Dear colleague,

The law you fit to your PMMA exposures, 1/Mn = 1/Mn0 + (Gs − Gx) D, rests on an assumption about shape: no molecule contains a closed ring of bonds. Here is where it enters, what replaces it, and what that does to Mn under your 50 keV beam.

Conventions first. Gs and Gx count main-chain scissions and crosslinks in mol/J, one crosslink being one bond between two repeat units. D is the absorbed dose in J/kg, and Mn is the mass of the film divided by the moles of all its molecules, in kg/mol. The chains are linear before exposure, no mass leaves the film, and the film stays below its gel point.

WHERE THE ASSUMPTION ENTERS

Treat each repeat unit as a point and each bond between units as a line. For any such graph, Euler's relation reads

molecules = units − bonds + independent rings.

Let there be U units in n0 linear chains. They hold U − n0 bonds. After S scissions and X crosslinks there are U − n0 − S + X bonds, so the number of molecules is

N = n0 + S − X + C,

where C is the number of independent rings. Divide by the mass of the film and write κ for the moles of rings per kilogram:

1/Mn = 1/Mn0 + (Gs − Gx) D + κ.

Your law is this balance with κ = 0. It takes every crosslink to merge two molecules and every scission to split one. A crosslink between two units of the same molecule merges nothing, and a scission inside a ring splits nothing.

A small case shows the count. Take chains 1-2-3-4 and 5-6. Link 1 to 3, cut the bond 3-4, and link 4 to 5. The molecules are now {1, 2, 3} and {4, 5, 6}, which makes two. The balance gives 2 + 1 − 2 + 1 = 2, whereas without the ring term it would give 1.

One bound follows at once. Each crosslink adds at most one ring and a scission adds none, so κ lies between 0 and Gx D whatever the chains look like. Rings can therefore only lower Mn below the value from your law.

THE FIRST CORRECTION

I expand in the number of crosslinks and keep scission to all orders, because at your highest dose below a chain of the model suffers many cuts. To first order in Gx, a ring consists of one crosslink and the s backbone bonds between the two units it joins. Rings that need two or more crosslinks enter at higher order.

Step 1: how often does a crosslink find its own chain? Take ideal Gaussian chains with mean square distance s b² between units s bonds apart. The density of the one unit at the position of the other is

(1/(2π²)) ∫₀^∞ k² exp(−k² b² s/6) dk = [3/(2π b² s)]^(3/2).

Let the first unit of a crosslink be chosen at random and its partner in proportion to the density of units at contact. Permitted partners have the mean density ν of units in the film, and partners fewer than s0 bonds away along the chain are barred. A unit can have a partner s bonds away in either direction, so the fraction of crosslinks that would close a ring of s backbone bonds on an unbroken chain is

w(s) = B s^(−3/2), with B = (2/ν) [3/(2π b²)]^(3/2).

Step 2: is the chain unbroken between the two units? Let the initial chain lengths follow the most probable distribution, and let scission strike all intact bonds with equal chance at a constant total yield Gs. With Mu the molar mass of a repeat unit, the fraction of missing bonds is

p = Mu (1/Mn0 + Gs D),

and s successive bonds are all intact with probability q^s, where q = 1 − p. Rings of s backbone bonds then form and are cut open according to

dκ(s)/dD = Gx w(s) q^s − s (Mu Gs/q) κ(s).

Since dq/dD = −Mu Gs, the solution that starts from zero is κ(s) = Gx D w(s) q^s. The order of events drops out: a crosslink counts as a ring at dose D if the bonds it spans are intact at dose D, whenever it was formed.

Step 3: add up the ring sizes. The result is κ = λ Gx D, with

λ = B Σ s^(−3/2) q^s, summed from s = s0 to infinity.

Inserting s^(−3/2) = (4/√π) ∫₀^∞ u² exp(−s u²) du and summing the geometric series gives a form that is easy to evaluate:

λ = (4B/√π) ∫₀^∞ u² y^s0/(1 − y) du, with y = q exp(−u²).

The corrected law, to first order in Gx, is

1/Mn = 1/Mn0 + [Gs − (1 − λ) Gx] D.

The fraction λ itself depends on dose. For small p it behaves as

λ ≈ λ0 − 2B √(πp),

where λ0 is the same sum at q = 1. The square root comes from the long rings: cuts remove those with s of order 1/p and above, and the sum of s^(−3/2) over them scales as √p.

SIZE UNDER YOUR BEAM

I have no measured yields to put in, so what follows belongs to a model film with the PMMA repeat unit C5H8O2, of mass 100.12 amu. These parameters are assumed:

- initial Mn0 = 500 kg/mol
- Gs = 1.8 × 10⁻⁷ mol/J and Gx = 1.8 × 10⁻⁸ mol/J
- density 1200 kg/m³ and thickness 100 nm
- segment length b = 0.65 nm per repeat unit
- shortest permitted ring s0 = 10 backbone bonds
- mass stopping power 600 keV m²/kg at 50 keV

Let each electron cross the film once, straight through, and leave all the energy it loses there. It loses 0.0720 keV on the way, less than one percent of its initial energy, so I use one stopping power for the whole thickness. The dose is then D = (Q/e) × (mass stopping power), where Q is the charge per area and e the elementary charge.

The unit density is ν = 7.22 nm⁻³, which gives B = 0.333 and λ0 = 0.216. For three exposures the model yields:

Q = 1 µC/cm²: D = 6000 J/kg, λ = 0.196
Mn without rings 336.5 kg/mol, with rings 334.1 kg/mol
κ relative to the ring-free 1/Mn: 0.712 %

Q = 10 µC/cm²: D = 60000 J/kg, λ = 0.176
Mn without rings 85.32 kg/mol, with rings 83.96 kg/mol
κ relative to the ring-free 1/Mn: 1.62 %

Q = 100 µC/cm²: D = 6.00 × 10⁵ J/kg, λ = 0.114
Mn without rings 10.08 kg/mol, with rings 9.957 kg/mol
κ relative to the ring-free 1/Mn: 1.24 %

At the highest exposure an initial chain has suffered 54 scissions on average, which is why I did not expand in Gs D.

The relative correction is largest at the middle exposure, so it passes through a maximum between the outer two. Two factors compete in it. The ratio of crosslinks to molecules, Gx D/[1/Mn0 + (Gs − Gx) D], rises with dose, because the initial chains weigh less and less in the count. The ring fraction λ falls with dose, because scission separates units that used to share a chain.

Does this maximum survive a different choice of the shortest permitted ring? The relative correction is plotted against exposure for s0 = 5, 10 and 20 backbone bonds, with all other parameters of the model film held fixed. Each curve still peaks between the outer two exposures, and a smaller s0 raises the correction throughout.

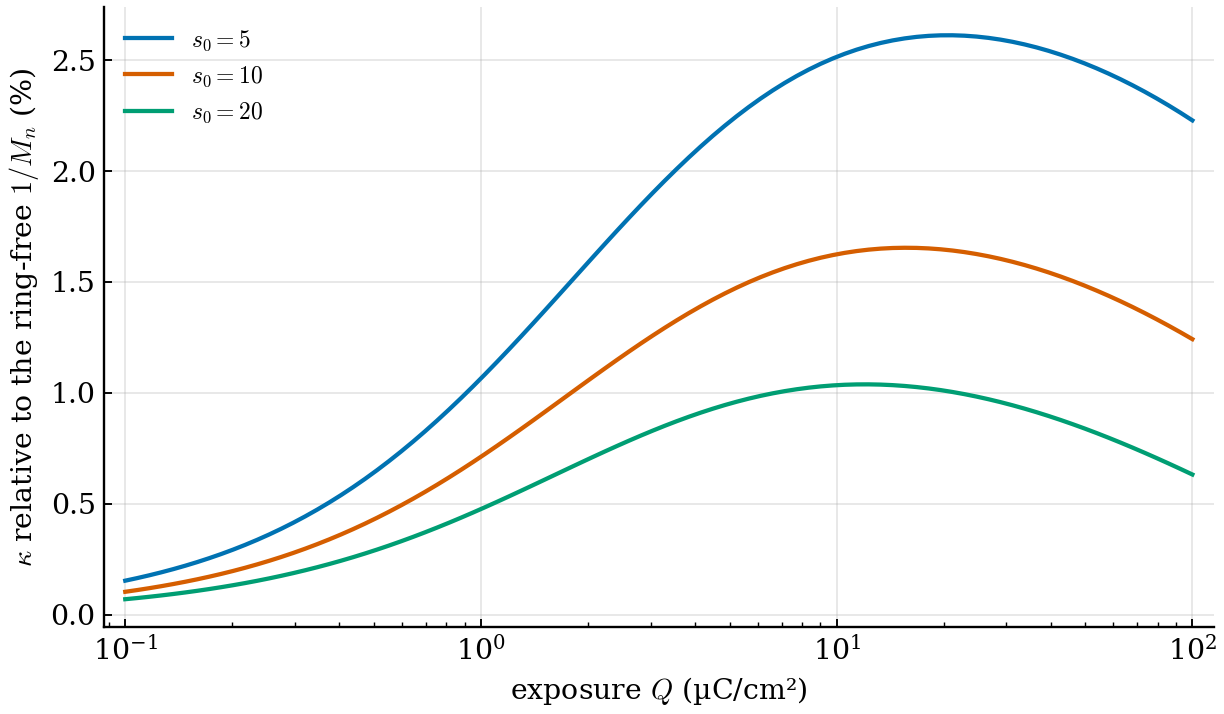

The model film does stay below its gel point. Reach a chain through one crosslink: it offers on average 2(q + q² + …) = 2q/p further units, and a unit carries on average 2 Mu Gx D crosslink ends. In the ring-free branching picture there is no gel as long as the product, 4 Mu Gx D q/p, is below 1. Since p is larger than Mu Gs D, the product is smaller than 4Gx/Gs = 0.400, whatever the dose. At the highest exposure it is 0.388.

HOW MUCH HANGS ON THE SHORTEST RING

The parameter s0 matters because w(s) favours short rings. At the highest exposure, halving s0 changes λ to 0.205 and the relative correction to 2.23 %. Doubling s0 changes them to 0.0580 and 0.632 %. The bound κ ≤ Gx D does not involve s0, b or Gaussian statistics. With the same yields and dose it caps the relative correction at 10.9 %.

WHAT THIS DOES TO YOUR FITS

Suppose you know Gs and Mn0 and solve the ring-free law for the crosslinking yield. You obtain

Gx(apparent) = Gs − (1/Mn − 1/Mn0)/D = (1 − λ) Gx.

At the highest exposure of the model this is 11.4 % too low. The same rings that shift Mn by the small amount listed above thus take a much larger share out of the crosslinking yield, because Gx is a small difference between larger terms.

A plot of 1/Mn against D gives little warning. Between the two higher exposures the slope of the model is larger than Gs − Gx by 1.19 %, and a fitted line absorbs that into the yields. What you read from such a slope as Gs − Gx is the net gain of molecules per joule, with the crosslinks spent on rings already left out.

For Mn itself, then, you can keep the simple law in this model if an error of 1.62 % is acceptable at the three exposures listed. For Gx, divide the apparent value by 1 − λ, with λ taken at the dose of the measurement.